\section*{Loop inductance of two through-silicon vias of finite length}

\section{Geometry, conventions and result}

Two straight cylindrical vias of radius $a$ and length $L$ run parallel to the $z$ axis from $z=0$ to $z=L$. Their axes pass through $(x,y)=(0,0)$ and $(p,0)$. The pitch satisfies $p>2a$, so the vias do not touch. Via 1 carries a current $I$ in the $+z$ direction and via 2 carries it back. Two straight straps parallel to the $x$ axis close the circuit, one at $z=L$ and one at $z=0$. We use SI units and write inductances as $\mathcal{L}$ or $M$ to keep them apart from the length $L$.

Both derivations on this page start from four premises.
\begin{itemize}
\item[P1.] The current is steady and has the same value all along the circuit. No current flows in the liner or the substrate.
\item[P2.] The permeability is $\mu_0$ throughout space, and the fields vanish far from the circuit.
\item[P3.] The current of each via is concentrated in a filament on its axis. The straps are filaments that join the ends of these axes.
\item[P4.] Flux is counted through a rectangle whose two vertical edges lie on the via surfaces. Each edge is at distance $a$ from the axis of its own via and at distance $p$ from the axis of the other.
\end{itemize}

To locate the edge that P4 requires on via 1, solve $x^2+y^2=a^2$ together with $(p-x)^2+y^2=p^2$. The solution with positive $y$ is
\begin{equation}
x_0=\frac{a^2}{2p},\qquad y_0=\sqrt{a^2-x_0^2}.
\label{eq:edge}
\end{equation}
By symmetry the edge on via 2 is at $(p-x_0,y_0)$. The rectangle $S$ therefore lies in the plane $y=y_0$ and covers $x_0\le x\le p-x_0$ and $0\le z\le L$. Its normal is taken along $+y$. By the right-hand rule its boundary $C$ runs up via 1, across the top, down via 2 and back along the bottom.

The flux through $S$ is a sum of four contributions, two from the vias and two from the straps. The \emph{external partial loop inductance} is defined as
\begin{equation}
\mathcal{L}_{\mathrm{ext}}=\frac{\Phi_{\mathrm{vias}}}{I},
\label{eq:def}
\end{equation}
where $\Phi_{\mathrm{vias}}$ is the sum of the two via contributions. It is \emph{external} because $S$ lies outside both cylinders, so no flux inside the metal is counted. It is \emph{partial} because the strap contributions are kept separate. A current segment with open ends does not conserve charge by itself, so its contribution has to be defined by a rule. Each route states its own rule, and Section~\ref{sec:assume} proves that the two agree.

With the function
\begin{equation}
F(s)=L\,\mathrm{asinh}\frac{L}{s}-\sqrt{L^2+s^2}+s,
\label{eq:F}
\end{equation}
which has the dimension of length, the result to be derived is
\begin{equation}
\mathcal{L}_{\mathrm{ext}}=\frac{\mu_0}{\pi}\,\bigl[F(a)-F(p)\bigr].
\label{eq:result}
\end{equation}
For $L\gg p$ it tends to the long-via form
\begin{equation}
\mathcal{L}_{\mathrm{long}}=\frac{\mu_0}{\pi}\left[L\ln\frac{p}{a}-(p-a)\right].
\label{eq:long}
\end{equation}

\section{Route A: vector potential and Neumann integrals}

This route works on the boundary $C$ and does not evaluate the magnetic field.

\subsection{Splitting the flux into partial inductances}

Under P1 to P3, a closed filament $C'$ carrying the current $I$ has the vector potential
\begin{equation}
\mathbf{A}(\mathbf{r})=\frac{\mu_0 I}{4\pi}\oint_{C'}\frac{d\mathbf{l}'}{|\mathbf{r}-\mathbf{r}'|}.
\label{eq:A}
\end{equation}
Since $\mathbf{B}=\nabla\times\mathbf{A}$, Stokes' theorem turns the flux through $S$ into the line integral of $\mathbf{A}$ around $C$. Cut the current path into its four straight segments $C'_j$ and the contour into its four edges $C_i$, with the labels 1 and 2 for the vias. The flux becomes a double sum,
\begin{equation}
\Phi=I\sum_{i,j}\mathcal{L}_{ij},\qquad
\mathcal{L}_{ij}=\frac{\mu_0}{4\pi}\int_{C_i}\int_{C'_j}\frac{d\mathbf{l}\cdot d\mathbf{l}'}{|\mathbf{r}-\mathbf{r}'|}.
\label{eq:neumann}
\end{equation}
The Neumann integrals $\mathcal{L}_{ij}$ are the partial inductances. The rule of Route A is that the contribution of a segment is its own part of the integral \eqref{eq:A}. Thus $\Phi_{\mathrm{vias}}$ consists of the terms with $j=1$ and $j=2$.

A via is perpendicular to the top and bottom edges of $C$, so $d\mathbf{l}\cdot d\mathbf{l}'=0$ for those pairs. Four terms remain:
\begin{equation}
\mathcal{L}_{\mathrm{ext}}=\mathcal{L}_{11}+\mathcal{L}_{22}+\mathcal{L}_{12}+\mathcal{L}_{21}.
\label{eq:four}
\end{equation}
Each of them couples two parallel lines of length $L$ whose ends are at the same heights. For two such lines a distance $s$ apart, both directed along $+z$, define
\begin{equation}
M(s)=\frac{\mu_0}{4\pi}\int_0^L\!\!\int_0^L\frac{dz'\,dz}{\sqrt{s^2+(z-z')^2}}.
\label{eq:Mdef}
\end{equation}
In the self terms, edge and filament point the same way and are a distance $a$ apart. In the mutual terms they point in opposite directions and, by P4, are a distance $p$ apart. Hence
\begin{equation}
\mathcal{L}_{11}=\mathcal{L}_{22}=M(a),\qquad
\mathcal{L}_{12}=\mathcal{L}_{21}=-M(p).
\label{eq:signs}
\end{equation}

\subsection{Evaluating the double integral}

The integrand of \eqref{eq:Mdef} depends on the heights through $u=z-z'$. At fixed $u$ between $-L$ and $L$, the variable $z'$ ranges over an interval of length $L-|u|$. The integrand is even in $u$, so the square of integration reduces to a single integral:
\begin{equation}
M(s)=\frac{\mu_0}{2\pi}\int_0^L\frac{L-u}{\sqrt{s^2+u^2}}\,du.
\label{eq:single}
\end{equation}
The two parts of the numerator give
\begin{equation}
\int_0^L\frac{L\,du}{\sqrt{s^2+u^2}}=L\,\mathrm{asinh}\frac{L}{s},\qquad
\int_0^L\frac{u\,du}{\sqrt{s^2+u^2}}=\sqrt{L^2+s^2}-s.
\end{equation}
Their difference is the function \eqref{eq:F}, so
\begin{equation}
M(s)=\frac{\mu_0}{2\pi}F(s).
\label{eq:M}
\end{equation}
Inserting \eqref{eq:signs} and \eqref{eq:M} into \eqref{eq:four} gives
\begin{equation}
\mathcal{L}_{\mathrm{ext}}=2\bigl[M(a)-M(p)\bigr]=\frac{\mu_0}{\pi}\bigl[F(a)-F(p)\bigr],
\end{equation}
which is \eqref{eq:result}. The integrand of \eqref{eq:single} decreases as $s$ grows, so $M(a)>M(p)$ and the loop inductance is positive.

\subsection{Long vias by series expansion}

For $s\ll L$ the two functions in \eqref{eq:F} have the expansions
\begin{equation}
\mathrm{asinh}\frac{L}{s}=\ln\frac{2L}{s}+\frac{s^2}{4L^2}+\dots,\qquad
\sqrt{L^2+s^2}=L+\frac{s^2}{2L}+\dots,
\end{equation}
and therefore
\begin{equation}
F(s)=L\ln\frac{2L}{s}-L+s-\frac{s^2}{4L}+O\!\left(\frac{s^4}{L^3}\right).
\label{eq:series}
\end{equation}
Each partial inductance grows like $L\ln L$, so neither $M(a)/L$ nor $M(p)/L$ has a finite limit for long vias. In the difference, the length drops out of the logarithm and the terms $-L$ cancel:
\begin{equation}
F(a)-F(p)=L\ln\frac{p}{a}-(p-a)+\frac{p^2-a^2}{4L}+O\!\left(\frac{p^4}{L^3}\right).
\end{equation}
The last two terms vanish as $L$ grows at fixed $a$ and $p$, which leaves \eqref{eq:long}.

\section{Route B: Amp\`ere--Maxwell law and flux integral}

This route finds the magnetic field from symmetry and integrates it over the surface $S$. It uses neither a vector potential nor any result of Route A.

\subsection{One segment with charges at its ends}

Take the filament of via 1 alone, in vacuum. To conserve charge, place a point charge $+Q(t)$ at its upper end and $-Q(t)$ at its lower end, with $dQ/dt=I$. The rule of Route B is that the contribution of a segment is the magnetic field of this charge-conserving system. When the four segments of the circuit are superposed, the positive charge at the end of each one coincides with the negative charge at the start of the next. All charges cancel, and the four fields add up to the field of the closed circuit.

Since $I$ is steady, $Q$ is linear in time. Take for $\mathbf{E}$ the Coulomb field of the two charges, which has no curl. The total current density $\mathbf{J}+\varepsilon_0\,\partial\mathbf{E}/\partial t$ is then free of divergence and independent of time. It produces a static magnetic field, so Faraday's law is satisfied as well, and these fields solve Maxwell's equations.

Let $\rho$ be the distance from the filament. The sources are unchanged by rotation about the filament and by reflection in any plane that contains it. The magnetic field is an axial vector and must be perpendicular to such a mirror plane. It is therefore azimuthal, with a magnitude $B(\rho,z)$. On a circle of radius $\rho$ around the filament, at a height $0<z<L$, the Amp\`ere--Maxwell law reads
\begin{equation}
2\pi\rho\,B(\rho,z)=\mu_0\left(I+\varepsilon_0\frac{d\Psi}{dt}\right),
\label{eq:ampere}
\end{equation}
where $\Psi$ is the electric flux in the $+z$ direction through the disc bounded by the circle.

\subsection{The magnetic field}

A point charge $Q$ on the axis of the disc, at a distance $h$ from it, sends through the disc the flux
\begin{equation}
\int_0^\rho\frac{Q}{4\pi\varepsilon_0}\,\frac{h}{(r^2+h^2)^{3/2}}\,2\pi r\,dr
=\frac{Q}{2\varepsilon_0}\left(1-\frac{h}{\sqrt{\rho^2+h^2}}\right),
\end{equation}
directed away from the charge. The positive charge lies above the disc at $h=L-z$, and the negative charge lies below it at $h=z$. Both drive flux in the $-z$ direction, so
\begin{equation}
\Psi=-\frac{Q}{2\varepsilon_0}\left(2-\frac{z}{\sqrt{\rho^2+z^2}}-\frac{L-z}{\sqrt{\rho^2+(L-z)^2}}\right).
\end{equation}
On inserting this into \eqref{eq:ampere} with $dQ/dt=I$, the first term in the bracket cancels the conduction current. What remains is
\begin{equation}
B(\rho,z)=\frac{\mu_0 I}{4\pi\rho}\left(\frac{z}{\sqrt{\rho^2+z^2}}+\frac{L-z}{\sqrt{\rho^2+(L-z)^2}}\right).
\label{eq:B}
\end{equation}
Each fraction in the bracket is less than 1. The field is thus weaker than the field $\mu_0I/(2\pi\rho)$ of an infinite wire, and approaches it where $\rho$ is small compared with the distances to both ends.

\subsection{The flux through the rectangle}

On $S$ we have $\rho^2=x^2+y_0^2$, and the normal component of the field is $B_y=B\,x/\rho$. At fixed $y_0$, $d\rho=x\,dx/\rho$, so $B_y\,dx=B\,d\rho$. By P4, $\rho$ runs from $a$ at one vertical edge to $p$ at the other. The flux of via 1 is therefore
\begin{equation}
\Phi_1=\int_a^p\!\!\int_0^L B(\rho,z)\,dz\,d\rho.
\end{equation}
The two fractions in \eqref{eq:B} turn into each other under $z\to L-z$, and each integrates over $z$ to $\sqrt{L^2+\rho^2}-\rho$. Hence
\begin{equation}
\Phi_1=\frac{\mu_0 I}{2\pi}\int_a^p\frac{\sqrt{L^2+\rho^2}-\rho}{\rho}\,d\rho.
\label{eq:phi1}
\end{equation}
Via 2 carries the opposite current and lies on the opposite side of $S$. The two changes of sign cancel, so its flux equals $\Phi_1$, and \eqref{eq:def} gives
\begin{equation}
\mathcal{L}_{\mathrm{ext}}=\frac{\mu_0}{\pi}\int_a^p\left(\frac{\sqrt{L^2+\rho^2}}{\rho}-1\right)d\rho.
\label{eq:radial}
\end{equation}

Substitute $\rho=L/\sinh\tau$. The integrand becomes $\cosh\tau-1$, and $d\rho=-L\cosh\tau\,d\tau/\sinh^2\tau$. With $\sinh^2\tau=(\cosh\tau-1)(\cosh\tau+1)$ their product is
\begin{equation}
(\cosh\tau-1)\,d\rho=-L\left(1-\frac{1}{1+\cosh\tau}\right)d\tau
=-L\,d\!\left(\tau-\tanh\frac{\tau}{2}\right).
\end{equation}
At $\rho=s$ we have $\tau=\mathrm{asinh}(L/s)$ and
\begin{equation}
\tanh\frac{\tau}{2}=\frac{\cosh\tau-1}{\sinh\tau}=\frac{\sqrt{L^2+s^2}-s}{L},
\end{equation}
so that $L[\tau-\tanh(\tau/2)]=F(s)$. The integral in \eqref{eq:radial} is therefore $F(a)-F(p)$, which proves \eqref{eq:result} a second time.

\subsection{Long vias, with bounds on the remainder}

The identity $\sqrt{L^2+\rho^2}-L=\rho^2/(L+\sqrt{L^2+\rho^2})$ splits the integrand of \eqref{eq:radial} into
\begin{equation}
\frac{\sqrt{L^2+\rho^2}}{\rho}-1=\frac{L-\rho}{\rho}+\frac{\rho}{L+\sqrt{L^2+\rho^2}}.
\end{equation}
The integral of the first term from $a$ to $p$ is the bracket of \eqref{eq:long}, so
\begin{equation}
\mathcal{L}_{\mathrm{ext}}=\mathcal{L}_{\mathrm{long}}+\frac{\mu_0}{\pi}R,\qquad
R=\int_a^p\frac{\rho\,d\rho}{L+\sqrt{L^2+\rho^2}}.
\end{equation}
The denominator lies between $2L$ and $L+\sqrt{L^2+p^2}$, which gives
\begin{equation}
\frac{p^2-a^2}{2\left(L+\sqrt{L^2+p^2}\right)}<R<\frac{p^2-a^2}{4L}.
\label{eq:bounds}
\end{equation}
Hence $R\to0$ for long vias, and \eqref{eq:long} follows again. The integrand of $R$ lies between 0 and 1, so also $0<R<p-a$. For every length this orders the three expressions as
\begin{equation}
\mathcal{L}_{\mathrm{long}}<\mathcal{L}_{\mathrm{ext}}<\mathcal{L}_{\mathrm{2D}},\qquad
\mathcal{L}_{\mathrm{2D}}=\frac{\mu_0L}{\pi}\ln\frac{p}{a},
\label{eq:order}
\end{equation}
where $\mathcal{L}_{\mathrm{2D}}$ is the value for a length $L$ of an infinite pair under the same premises.

\section{An interposer via pair}

Take vias of diameter 30~$\mu$m and length 300~$\mu$m at a pitch of 100~$\mu$m, so that $a$ is 15~$\mu$m. Equation~\eqref{eq:F} gives 821.5~$\mu$m for $F(a)$ and 329.3~$\mu$m for $F(p)$. By \eqref{eq:M}, the partial self inductance $M(a)$ is 164.3~pH and the partial mutual inductance $M(p)$ is 65.9~pH. Twice their difference is the loop value, 196.9~pH.

The long-via form is 1.6\% below this value. The shortfall is 3.21~pH, between the bounds of 3.17~pH and 3.26~pH that follow from \eqref{eq:bounds}. The infinite-pair value is 15.6\% above it. The table compares the three expressions at this radius and pitch for three lengths.

\begin{center}
\begin{tabular}{rrrr}
\hline
$L$ ($\mu$m) & $\mathcal{L}_{\mathrm{long}}$ (pH) & $\mathcal{L}_{\mathrm{ext}}$ (pH) & $\mathcal{L}_{\mathrm{2D}}$ (pH)\\
\hline
100 & 41.9 & 50.7 & 75.9\\
300 & 193.7 & 196.9 & 227.7\\
1000 & 724.8 & 725.8 & 758.8\\
\hline
\end{tabular}
\end{center}

The loop inductance is not proportional to the length. The first row describes one third of our via pair, and three times its value is 152.1~pH, less than the value for the whole pair. Cutting the vias into three sections divides the square of integration in \eqref{eq:Mdef} into nine blocks, and adding the three section inductances keeps the three diagonal blocks. The missing 44.8~pH is the mutual coupling between sections at different heights, which a sectioned circuit model must include to reproduce \eqref{eq:result}.

The ordering \eqref{eq:order} and the departure from proportionality both show when the three expressions are divided by $L$ and plotted against $L$, here for a radius of 15~$\mu$m and a pitch of 100~$\mu$m. The full result rises toward the constant infinite-pair value of 0.759~pH/$\mu$m, with a gap that closes only as $1/L$ for long vias because of the end term $p-a$. The long-via form follows the full result closely once $L$ is a few times $p$, and falls well below it for shorter vias.

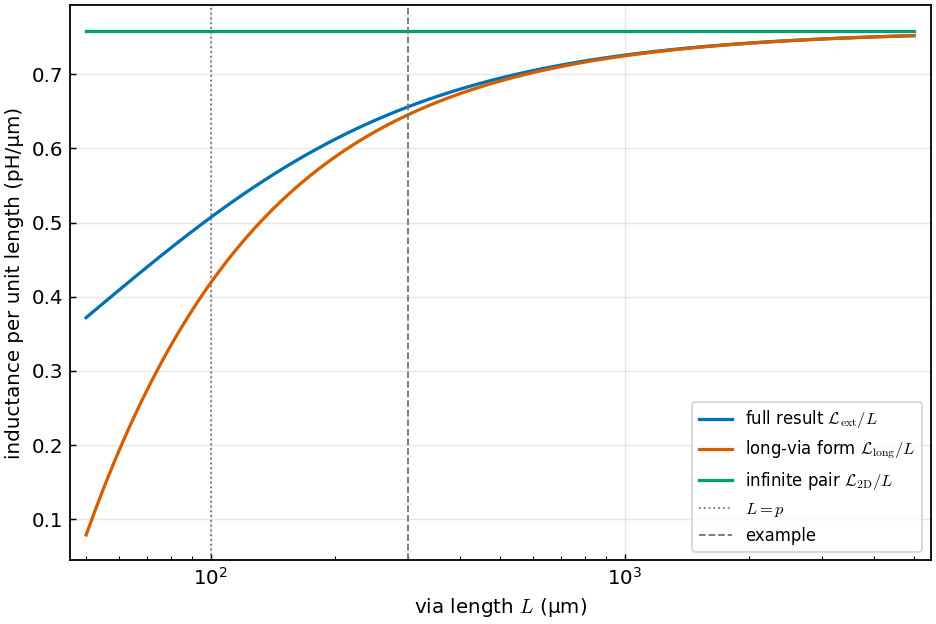

\section{What each route assumes}
\label{sec:assume}

Both routes use P1 to P4. Within these premises \eqref{eq:result} holds for any $L>0$ and $p>2a$. The condition $L\gg p$ enters in the step to \eqref{eq:long}. Because the premises are shared, the agreement of the routes checks the calculation and does not test the premises.

\subsection{Route A}

Route A assumes the potential \eqref{eq:A} and assigns to each segment its own part of that integral. It uses the right angle between the vias and the horizontal edges to reduce the sum to four terms. It makes no use of rotational symmetry, so \eqref{eq:neumann} also applies to tilted or staggered segments.

The separate partial inductances rest on this choice of potential. Adding a gradient $\nabla\chi$ to $\mathbf{A}$ changes the integral along an edge by the difference of $\chi$ between its ends. These changes cancel around the closed contour $C$. The flux is therefore independent of the gauge, while its division among the edges is a convention.

\subsection{Route B}

Route B assumes that each segment is completed by point charges in a uniform medium, and it needs the rotational and mirror symmetry of a single straight filament. The charges cancel in the closed circuit and $\varepsilon_0$ cancels from \eqref{eq:B}, so the result involves no permittivity of the liner or substrate.

The route reaches the loop value without defining self and mutual terms. They can be recovered from it: $F(s)\to0$ as $s\to\infty$, since then $\tau\to0$. Taking the integral \eqref{eq:phi1} from $s$ to infinity thus gives $IM(s)$. A partial inductance is the flux per unit current through a strip of height $L$ that extends from distance $s$ to infinity.

\subsection{Why the two rules agree}

The part of \eqref{eq:A} that belongs to via 1 points along $z$ and equals
\begin{equation}
A_z(\rho,z)=\frac{\mu_0I}{4\pi}\left(\mathrm{asinh}\frac{z}{\rho}+\mathrm{asinh}\frac{L-z}{\rho}\right).
\label{eq:Az}
\end{equation}
Its curl is azimuthal with magnitude $-\partial A_z/\partial\rho$, and differentiation reproduces \eqref{eq:B}. Its divergence is
\begin{equation}
\frac{\partial A_z}{\partial z}=\frac{\mu_0I}{4\pi}\left(\frac{1}{\sqrt{\rho^2+z^2}}-\frac{1}{\sqrt{\rho^2+(L-z)^2}}\right)
=-\mu_0\varepsilon_0\frac{\partial V}{\partial t},
\end{equation}
where $V$ is the Coulomb potential of the two end charges. The segment potential of Route A is thus the Lorenz-gauge potential of the system of Route B, and both rules assign the same magnetic field to a segment.

\subsection{Shared: the filament and the contour}

P3 and P4 fix the two distances at which $F$ is evaluated. If the vertical edges were moved to the facing sides of the vias, at $x=a$ and $x=p-a$ in the plane $y=0$, either route would give $F(p-a)$ in place of $F(p)$. The example would then yield 182.5~pH.

For a comparison without a chosen edge, replace P3 and P4 by a current spread uniformly around each via surface, with the flux averaged over the surface lines with the same weights. Each via is then a bundle of filaments, and \eqref{eq:M} gives
\begin{equation}
\mathcal{L}_{\mathrm{tube}}=\frac{\mu_0}{\pi}\bigl[\langle F(d_{11})\rangle-\langle F(d_{12})\rangle\bigr].
\label{eq:tube}
\end{equation}
Here $d_{11}=2a\sin(\theta/2)$ is the distance between two lines on one via, $d_{12}=|p+ae^{i\beta}-ae^{i\alpha}|$ is the distance between lines on different vias, and the brackets average each angle from 0 to $2\pi$.

The mean value theorem for the logarithmic potential states that $\langle\ln|1-\lambda e^{i\theta}|\rangle=0$ for $|\lambda|\le1$. Applied once to $d_{11}$ and twice to $d_{12}$, it gives $\langle\ln(d_{11}/a)\rangle=0$ and $\langle\ln(d_{12}/p)\rangle=0$. Direct integration gives $\langle d_{11}\rangle=4a/\pi$. With \eqref{eq:series}, the limit for long vias is
\begin{equation}
\mathcal{L}_{\mathrm{tube}}\simeq\frac{\mu_0}{\pi}\left[L\ln\frac{p}{a}-\left(\langle d_{12}\rangle-\frac{4a}{\pi}\right)\right].
\end{equation}
The contour of P4 therefore reproduces the logarithmic term of the uniform surface current, while the end term $p-a$ is specific to P3 and P4. In the example, $p-a$ is 85.0~$\mu$m and $\langle d_{12}\rangle-4a/\pi$ is 82.0~$\mu$m. Numerical averaging of \eqref{eq:tube} gives 198.1~pH, which is 0.64\% above the filament result.

\subsection{Shared: the straps are counted separately}

The inductance of the closed circuit is $\mathcal{L}_{\mathrm{ext}}$ plus the strap contribution. The potential of a strap has the form \eqref{eq:Az}, directed along the strap, with $x$ in place of $z$ and $p$ in place of $L$. Along a horizontal edge of $C$ at distance $d$, its two terms have equal integrals, each given by
\begin{equation}
G(d)=\int_{x_0}^{p-x_0}\mathrm{asinh}\frac{x}{d}\,dx
=\left[x\,\mathrm{asinh}\frac{x}{d}-\sqrt{x^2+d^2}\right]_{x_0}^{p-x_0},
\end{equation}
with $x_0$ from \eqref{eq:edge}. Each strap runs parallel to the near edge at distance $y_0$ and antiparallel to the far edge at distance $\sqrt{L^2+y_0^2}$. The two straps together contribute
\begin{equation}
\mathcal{L}_{\mathrm{straps}}=\frac{\mu_0}{\pi}\left[G(y_0)-G\!\left(\sqrt{L^2+y_0^2}\right)\right].
\end{equation}
This is positive because $G$ decreases with $d$. For long vias it tends to the constant $(\mu_0/\pi)G(y_0)$, so it is of the same order in $L$ as the end term of \eqref{eq:long}. In the example the straps add 61.8~pH, and the closed circuit has 258.7~pH, more than the infinite-pair value of 227.7~pH. The upper bound in \eqref{eq:order} is thus a property of the partial loop inductance and does not carry over to the closed circuit.